# Void nucleation near the Blech threshold

We calculated stress evolution at 300 °C in an initially stress-free, 35 µm line with blocked ends, using a one-dimensional Korhonen model with parameters close to those used for copper. At 0.3 h the stress profile still has a flat centre (Fig. 1a), so the cathode does not yet sense the far end. By 3 h the flat region has gone, and the build-up of cathode stress is slowing towards its steady limit.

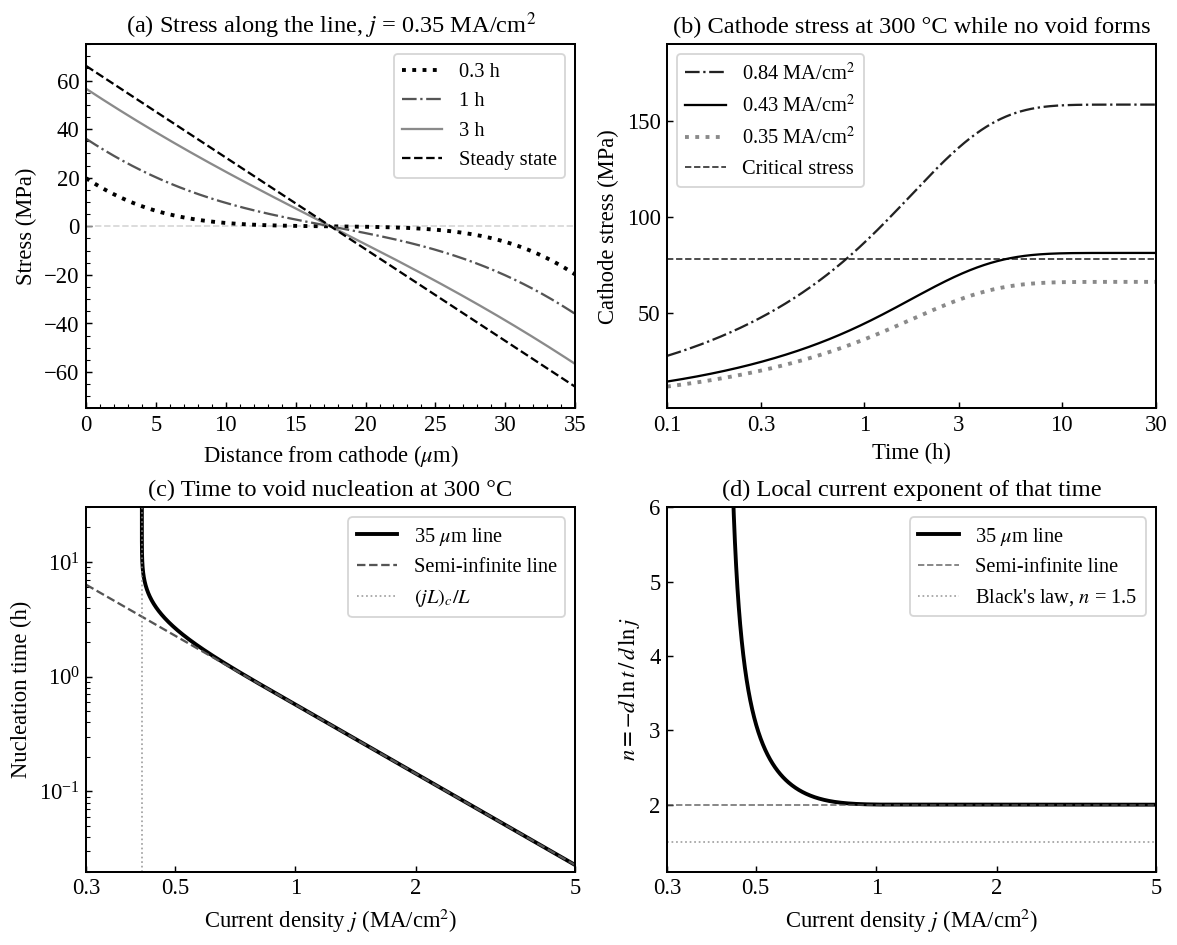

**Figure 1.** Electromigration stress and void nucleation in a 35 µm line. (a) Stress profiles at current density $j$ = 0.35 MA/cm²; tension is positive. (b) Cathode stress if no void forms; the horizontal line marks the critical stress, 78 MPa. (c) Nucleation time $t$ for the finite line and for a semi-infinite line. The vertical line marks the threshold $(jL)_c/L$, where $L$ is the line length and $(jL)_c$ the critical Blech product. (d) Local current exponent $n$, with the Black's-law value 1.5 for comparison.

The crossings in Fig. 1b show what this slowing does to an extrapolated nucleation time. At 0.84 MA/cm² the critical stress is reached after about 0.8 h. Scaling by $j^{-2}$ predicts $0.8\times(0.84/0.43)^2\approx3$ h at 0.43 MA/cm², but the calculated crossing lies slightly above 5 h. The same scaling gives just under 5 h at 0.35 MA/cm², where the stress saturates below critical and no void nucleates.

The two crossings alone would suggest an exponent of about 2.8, yet no single power law connects them: $n$ is almost 2 at the higher current and has left the top of Fig. 1d at the lower one. Finite length therefore moves $n$ away from 1.5, not towards it. An observed exponent of 1.5 would need another contribution, such as a void-growth time scaling as $j^{-1}$, which is not included in these nucleation times.

Time and hardware: the calculation behind this needed 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
